# Referee's remark on extracting the magnon cutoff

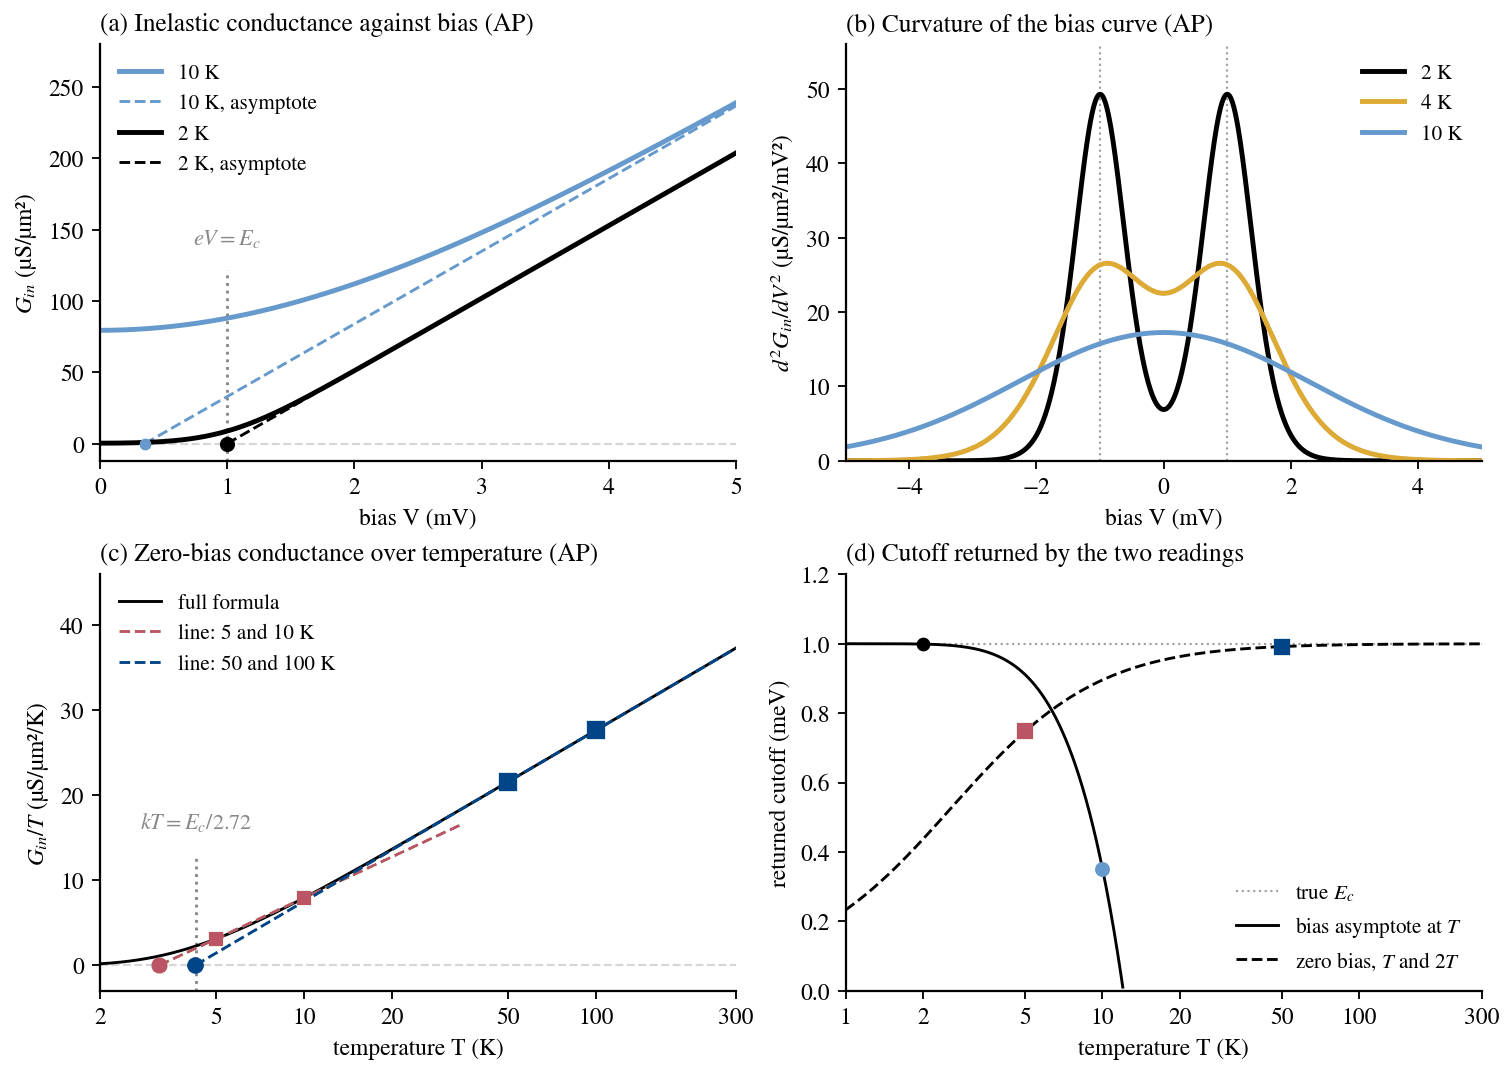

The manuscript concludes that zero-bias conductances at 50 and 100 K suffice to measure the magnon cutoff $E_c$, the lowest spin-wave energy, in a real tunnel junction. This doesn't follow from the figure. Its curves are calculated for antiparallel electrodes with magnons confined to one layer at each interface, and $E_c$ was set to 1 meV. The blue square in (d) shows that the method recovers this input within that model.

The zero-bias method draws a line through $G_{in}/T$ against $\ln T$ and multiplies $kT$ at its zero crossing by 2.72. Its setting is the temperature pair. In (c), the salmon pair sits where the black curve still bends, so its line is too shallow and reaches zero too early.

The bias method extends the straight part of $G_{in}(V)$ down to zero. Its setting is the temperature of the sweep. In (a), compare the dashed lines at 5 mV: warming from 2 to 10 K lifts the line by about 33 µS/µm² but leaves its slope at about 51 µS/µm² per mV. The intercept must therefore move left by $33/51 \approx 0.65$ mV. Thermal magnons cause the lift; the cutoff hasn't changed.

A real electrode has many coupled layers. For a 2 nm film of seven layers, each with the same 1 meV gap, an estimate gives 3.6 meV from the 50 and 100 K pair. Standing spin waves across the film, starting near 10 meV, spoil the straight-line law.

I therefore ask for:

1. The inelastic conductance separated from the elastic part, which can also vary with temperature.
2. A bias sweep on the same junction, fitted below the first standing wave and repeated colder until the intercept stops moving.
3. A comparison of that settled intercept with the 50 and 100 K result.

Running both methods at one shared temperature wouldn't replace this. Find where the two black curves cross in (d), then look up to the dotted line: there the methods agree perfectly on a wrong cutoff.